# Growth by recombining oxygen atoms: comments on the germanium oxidation law

**The law under comment.** Oxygen atoms enter a germanium dioxide layer at its outer surface, diffuse inward, and are lost on the way by pairing into O₂. Those that reach the germanium form new oxide. The thickness $x$ after time $t$ obeys

$$\cosh\frac{x}{\lambda}-1=\frac{v\,D\,C_0\,t}{\lambda^2}.$$

Here $\lambda$ is the loss length, $D$ the diffusivity of the atoms, $C_0$ their concentration just inside the outer surface, and $v$ the oxide volume per oxygen atom.

## Comment 1. What is assumed, and in which frame

The layer is planar and uniform. The coordinate $z$ runs from the outer surface, $z=0$, to the germanium interface, $z=x(t)$. The frame is the one in which oxide already formed is at rest. New oxide is added at $z=x$, so the interface moves at $dx/dt$ and the diffusion equation needs no convection term.

The premises are these:

1. Ozone decomposes at the outer surface and holds the concentration of dissolved atoms there at a constant $C_0$.
2. The atoms are neutral, so no electric field drives them, and $D$ is constant.
3. Atoms disappear inside the oxide at a rate $\kappa C$ per volume, with constant $\kappa$.
4. The O₂ so formed neither oxidises germanium nor splits again. Its concentration therefore enters none of the equations.
5. An atom that reaches the germanium reacts at once, so $C(x,t)=0$.
6. The oxide is GeO₂ throughout, none of it evaporates, and $x(0)=0$.

## Comment 2. "Recombine": why the loss can be linear in $C$

Pairing takes two atoms. If two mobile atoms met directly, the loss would be proportional to $C^2$, and premise 3 would fail. A linear loss follows when one partner is held at a fixed site.

Let the oxide contain $N$ such sites per volume, a fraction $\theta$ of them occupied by an oxygen atom. A mobile atom is captured by an empty site with rate coefficient $k_1$. It pairs with a held atom with rate coefficient $k_2$, and the O₂ leaves the site empty. With no thermal release from the sites,

$$\frac{d\theta}{dt}=k_1C(1-\theta)-k_2C\theta .$$

For $C>0$ the stationary occupation is $\theta=k_1/(k_1+k_2)$. The concentration has cancelled, because filling and emptying both need a mobile atom. The loss of mobile atoms per volume is then

$$NC\left[k_1(1-\theta)+k_2\theta\right]=\frac{2Nk_1k_2}{k_1+k_2}\,C\equiv\kappa C .$$

The factor 2 counts the two atoms in each molecule: one was captured earlier, the other arrives to pair with it. The occupation is taken as stationary throughout the oxide, and the oxygen held at the sites is left out of the growth balance.

## Comment 3. "Loss length": what $\lambda$ measures

The balance of mobile atoms is

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2}-\kappa C,\qquad \lambda\equiv\sqrt{\frac{D}{\kappa}} .$$

To see the meaning of $\lambda$, release an atom at $z=0$ in an unbounded oxide and let $g(z)$ be the probability density of the place where it is lost. Summed over all times, diffusion and loss balance the source:

$$\lambda^2 g''-g=-\delta(z).$$

Away from the source, the decaying solution is $g=A\,e^{-|z|/\lambda}$. Integrating across $z=0$ gives a jump of $-1/\lambda^2$ in $g'$. The solution has a jump of $-2A/\lambda$, so $A=1/(2\lambda)$. The mean distance is

$$\langle|z|\rangle=\int_0^\infty \frac{z}{\lambda}\,e^{-z/\lambda}\,dz=\lambda .$$

Thus $\lambda$ is the mean distance, measured along the normal, between release and loss.

## Comment 4. The concentration profile and the flux that arrives

Take first the stationary profile for a given thickness; Comment 6 bounds the error of this step. With $\partial C/\partial t=0$ the balance becomes $C''=C/\lambda^2$. Its general solution can be centred on the interface:

$$C(z)=a\sinh\frac{x-z}{\lambda}+b\cosh\frac{x-z}{\lambda}.$$

The condition $C(x)=0$ gives $b=0$, and $C(0)=C_0$ fixes $a$. Hence

$$C(z)=C_0\,\frac{\sinh[(x-z)/\lambda]}{\sinh(x/\lambda)} .$$

The flux towards the germanium is $J=-D\,dC/dz$. Differentiation turns the sinh in the numerator into a cosh and supplies a factor $-1/\lambda$, so

$$J(z)=\frac{DC_0}{\lambda}\,\frac{\cosh[(x-z)/\lambda]}{\sinh(x/\lambda)},\qquad J(x)=\frac{DC_0}{\lambda\sinh(x/\lambda)} .$$

Although $C$ vanishes at the interface, its slope does not. The slope carries the flux.

## Comment 5. The volume $v$ and the integration

Let $\Omega$ be the oxide volume per GeO₂ unit. Each unit contains two oxygen atoms, so $v=\Omega/2$.

A flux $J(x)$ delivers $J(x)\,dt$ atoms per area in time $dt$, and each adds the volume $v$. Therefore

$$\frac{dx}{dt}=vJ(x)=\frac{vDC_0}{\lambda\sinh(x/\lambda)} .$$

Separate the variables and integrate from $x=0$ at $t=0$:

$$\int_0^x\sinh\frac{x'}{\lambda}\,dx'=\lambda\left(\cosh\frac{x}{\lambda}-1\right)=\frac{vDC_0}{\lambda}\,t .$$

Division by $\lambda$ gives the law. The $-1$ comes from the lower limit and makes the thickness vanish at $t=0$.

It is convenient to write

$$\xi=\frac{x}{\lambda},\qquad t_\lambda=\frac{\lambda^2}{vDC_0},\qquad \tau=\frac{t}{t_\lambda}.$$

The law is then $\cosh\xi-1=\tau$. Since $\cosh\xi-1=2\sinh^2(\xi/2)$, it can be solved for the thickness:

$$x=2\lambda\,\operatorname{arsinh}\sqrt{\frac{t}{2t_\lambda}} .$$

If the surface already carries an oxide of thickness $x_0$, the lower limit changes and $\cosh(x/\lambda)=\cosh(x_0/\lambda)+\tau$. This is the same curve, entered at the later time $t_\lambda[\cosh(x_0/\lambda)-1]$.

## Comment 6. Why a stationary profile may be used under a moving interface

The profile must adjust while the layer thickens. The error from ignoring this can be bounded without solving the moving-boundary problem.

Put $s=z/\lambda$, $c=C/C_0$ and $\varepsilon=vC_0$. The number $\varepsilon$ compares the concentration of mobile atoms at the outer surface with that of oxygen atoms bound in the oxide. The full time-dependent problem becomes

$$\varepsilon\frac{\partial c}{\partial\tau}=\frac{\partial^2c}{\partial s^2}-c,\qquad c(0)=1,\quad c(\xi)=0,\qquad \frac{d\xi}{d\tau}=-\left.\frac{\partial c}{\partial s}\right|_{s=\xi}.$$

Multiply the first equation by $\sinh s$ and integrate from 0 to $\xi$. Two integrations by parts move the derivatives onto $\sinh s$, whose second derivative is $\sinh s$ again. The integrals on the right cancel and boundary terms remain:

$$\varepsilon\int_0^\xi\sinh s\,\frac{\partial c}{\partial\tau}\,ds=\left[\sinh s\,\frac{\partial c}{\partial s}-\cosh s\;c\right]_0^\xi=1-\sinh\xi\,\frac{d\xi}{d\tau}.$$

On the left, the time derivative can be taken outside the integral, because $c$ vanishes at the moving limit. Integration over $\tau$ from zero thickness gives

$$\cosh\xi-1+\varepsilon\int_0^\xi c\,\sinh s\,ds=\tau .$$

By the maximum principle for diffusion with linear loss, $c$ stays between its boundary values, $0\le c\le1$. The integral therefore lies between 0 and $\cosh\xi-1$, and

$$\frac{\tau}{1+\varepsilon}\le\cosh\xi-1\le\tau .$$

The stationary profile thus makes the time needed for a given thickness too short by at most the fraction $\varepsilon$ of the stationary result. The law is the limit $\varepsilon\to0$ of the full problem.

## Comment 7. "React at once": what a finite reaction rate would change

Replace premise 5 by a first-order interface reaction that consumes $k_sC_i$ atoms per area and time, where $C_i=C(x)$. To leading order in $vC_0$, the stationary profile is

$$C(z)=\frac{C_0\sinh[(x-z)/\lambda]+C_i\sinh(z/\lambda)}{\sinh(x/\lambda)} .$$

Equating the arriving flux to the consumption gives

$$\frac{D}{\lambda}\,\frac{C_0-C_i\cosh\xi}{\sinh\xi}=k_sC_i .$$

With $\beta=D/(k_s\lambda)$, the solution is $C_i=\beta C_0/(\sinh\xi+\beta\cosh\xi)$. The growth rate $vk_sC_i$ becomes

$$\frac{d\xi}{d\tau}=\frac{1}{\sinh\xi+\beta\cosh\xi}\quad\Longrightarrow\quad \cosh\xi-1+\beta\sinh\xi=\tau .$$

The ratio of the added term to the original one is $\beta\coth(\xi/2)$. "At once" therefore means $\beta\coth(\xi/2)\ll1$ at the thickness considered. For any fixed $\beta>0$ this condition fails as $x\to0$, where growth starts linearly as $x=vk_sC_0t$. For $\beta\to0$ at fixed thickness, the original law returns.

## Comment 8. "From parabolic to logarithmic": both limits and the passage between them

**Thin oxide.** For $\xi\ll1$, $\cosh\xi-1=\xi^2/2+\xi^4/24+\dots$ Inverting the series gives $\xi^2=2\tau-\tau^2/3+\dots$, so to leading order

$$x^2=2vDC_0t .$$

The loss length has cancelled: few atoms are lost in a layer much thinner than $\lambda$. Since every term of the cosh series is positive, $\cosh\xi-1\ge\xi^2/2$, and the parabolic expression is an upper bound on $x$ at all times.

**Thick oxide.** Solving the law for the exponential gives

$$e^{\xi}=1+\tau+\sqrt{\tau^2+2\tau} .$$

For $\tau\gg1$ the right side tends to $2\tau$ in ratio, so

$$x\simeq\lambda\ln\frac{2vDC_0t}{\lambda^2} .$$

The right side of the exact root exceeds $2\tau$, so this logarithm is a lower bound. Each tenfold increase in time adds a thickness that tends to $\lambda\ln10$.

**Between the limits.** Differentiating $\cosh\xi-1=\tau$ gives $d\xi/d\ln\tau=\tau/\sinh\xi=(\cosh\xi-1)/\sinh\xi$. The half-angle identity turns this into

$$\frac{dx}{d\ln t}=\lambda\tanh\frac{x}{2\lambda},\qquad \frac{d\ln x}{d\ln t}=\frac{\tanh(\xi/2)}{\xi} .$$

The local growth exponent falls continuously from $1/2$ towards 0. The slope against $\ln t$ rises from 0 towards $\lambda$. The change of regime is gradual and is governed by $x/\lambda$ alone.

This slope also converts the time bound of Comment 6 into a thickness bound. Shortening $t$ by the factor $1+\varepsilon$ lowers $x$ by less than $\lambda\ln(1+\varepsilon)$, which is less than $\lambda\varepsilon$.

## Comment 9. Where the missing atoms go

At the outer surface the flux is $J(0)=(DC_0/\lambda)\coth\xi$. The share of entering atoms that reaches the germanium is

$$\frac{J(x)}{J(0)}=\frac{1}{\cosh\xi}=\frac{1}{1+\tau} .$$

The rest must equal the loss inside the layer. Direct integration of the profile confirms it:

$$\kappa\int_0^xC\,dz=\frac{DC_0}{\lambda}\tanh\frac{\xi}{2}=J(0)-J(x).$$

The average yield since the start differs from the momentary one. The number of atoms that have entered per area is

$$\int_0^tJ(0)\,dt'=\frac1v\int_0^x\cosh\frac{x'}{\lambda}\,dx'=\frac{\lambda}{v}\sinh\xi ,$$

while $x/v$ atoms are bound in the oxide. The average yield is therefore $\xi/\sinh\xi$.

## Comment 10. Numbers for an ozone-fed oxidation

Consider a model oxide at 400 °C with $\lambda=$ 3 nm. The remaining parameters are assumed for this temperature: $\Omega=$ 0.05 nm³, $D=$ 10⁻¹¹ cm²/s and $C_0=$ 10¹⁸ cm⁻³. The temperature enters through these parameters and $\lambda$.

The volume per oxygen atom is $v=\Omega/2=$ 0.0250 nm³, and the time scale is

$$t_\lambda=\frac{\lambda^2}{vDC_0}.$$

Its value is 360 s. The law and its two limiting forms then give:

| $t$ (s) | $x$ from the law (nm) | parabolic form (nm) | logarithmic form (nm) | share of entering atoms that arrives |
|---|---|---|---|---|
| 360 | 3.95 | 4.24 | 2.08 | 0.500 |
| 3600 | 9.27 | 13.4 | 8.99 | 0.0909 |
| 36000 | 15.9 | 42.4 | 15.9 | 0.00990 |

In each row the law lies between its two bounds. The last tenfold increase in time adds 6.66 nm, compared with the limiting step $\lambda\ln10=$ 6.91 nm. The local growth exponent in the last row is 0.187, below the parabolic value $1/2$.

The law is compared with its parabolic and logarithmic forms as the oxidation time varies, with $\lambda=$ 3 nm and $t_\lambda=$ 360 s held fixed. It starts just below the parabolic form, falls away from it gradually, and approaches the logarithmic form, a straight line on this time axis, from above.

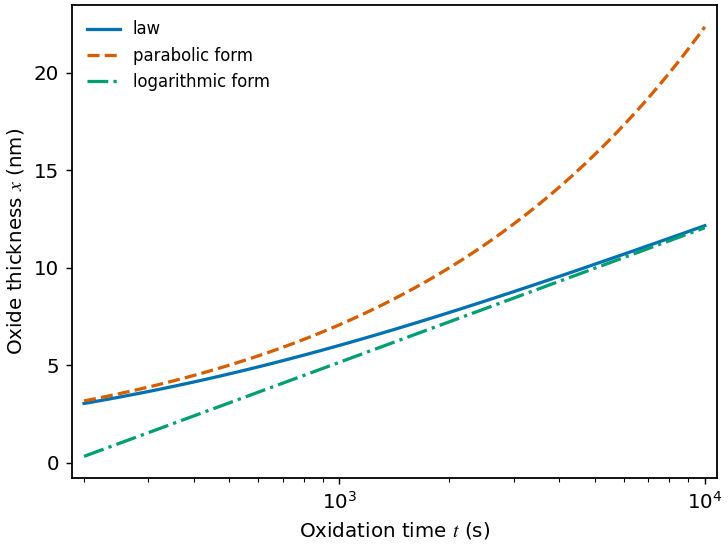

For these parameters $\varepsilon=vC_0=$ 2.50 × 10⁻⁵. The stationary profile therefore overstates the thickness by less than $\lambda\varepsilon=$ 7.50 × 10⁻⁵ nm. These thicknesses belong to the model with the assumed $\Omega$, $D$ and $C_0$.